# Choosing a band gap for a 1400 K emitter

A thermophotovoltaic cell turns the glow of a hot body into electricity. A mirror behind the cell sends photons with energy below the band gap $E_g$ back to the emitter; $R_f$ is the fraction returned. The curves are calculated for an ideal cell at 320 K in which all recombination is radiative. Efficiency is electrical power divided by the radiant power not returned. The task is to choose $E_g$ when either heat or cell area is the scarce resource.

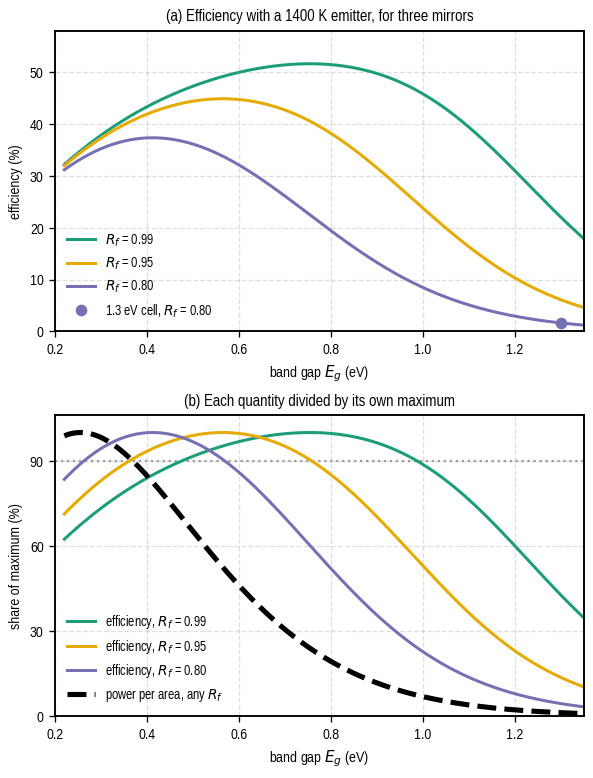

1. **In (a), the three curves nearly meet at the left edge and fan out to the right.** At a small gap, little of the emitter's power lies below $E_g$, so the mirror has little to return. At a large gap, most of it does, and mirror quality decides the efficiency.

2. **The peaks move right as the mirror improves.** A larger gap wastes less of each absorbed photon's energy as heat, but leaves more radiation to the mirror. Going from $R_f = 0.80$ to $0.99$ cuts the loss of below-gap radiation from 20% to 1%, so a larger gap becomes affordable. If heat is scarce, take the gap beneath the peak for your own mirror.

3. **In (b), one dashed curve serves all mirrors.** Photons below the gap create no carriers, so with the emitter held at 1400 K, returning them saves heat but adds no current. If cell area is scarce, choose a gap near the dashed peak, whatever the mirror. Treat that position as approximate: the Boltzmann form used for the cell's own emission is least accurate at small gaps.

4. **The dashed curve meets the blue one well above the dotted 90% line, but the teal one below it.** With the poorest mirror, a single gap can therefore deliver over 90% of both maxima. With the best mirror, none can. The better mirror still gives the higher efficiency at every gap drawn, but it pulls the two optima apart.

5. **For $R_f = 0.99$, a compromise is cheap.** From the teal peak in (b), follow the curve left to the dotted line, then drop to the dashed curve. Power per area there is about 70% of its maximum, against roughly 24% beneath the teal peak. Giving up a tenth of the best efficiency buys nearly

   $$\frac{70}{24} \approx 2.9$$

   times the power from the same area. How far left to go depends on costs: stay nearer the teal peak if heat is dear, move towards the dashed peak if area is.

6. **For the marked 1.3 eV cell, a new mirror would save heat, not area.** Straight above the dot in (a), the teal curve shows over ten times its efficiency. At the same gap in (b), however, the dashed curve stands at only about 1% of its maximum, whatever the mirror. If area is scarce, choose a smaller gap: near the dashed peak, the same area would deliver dozens of times the power.

Timing: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
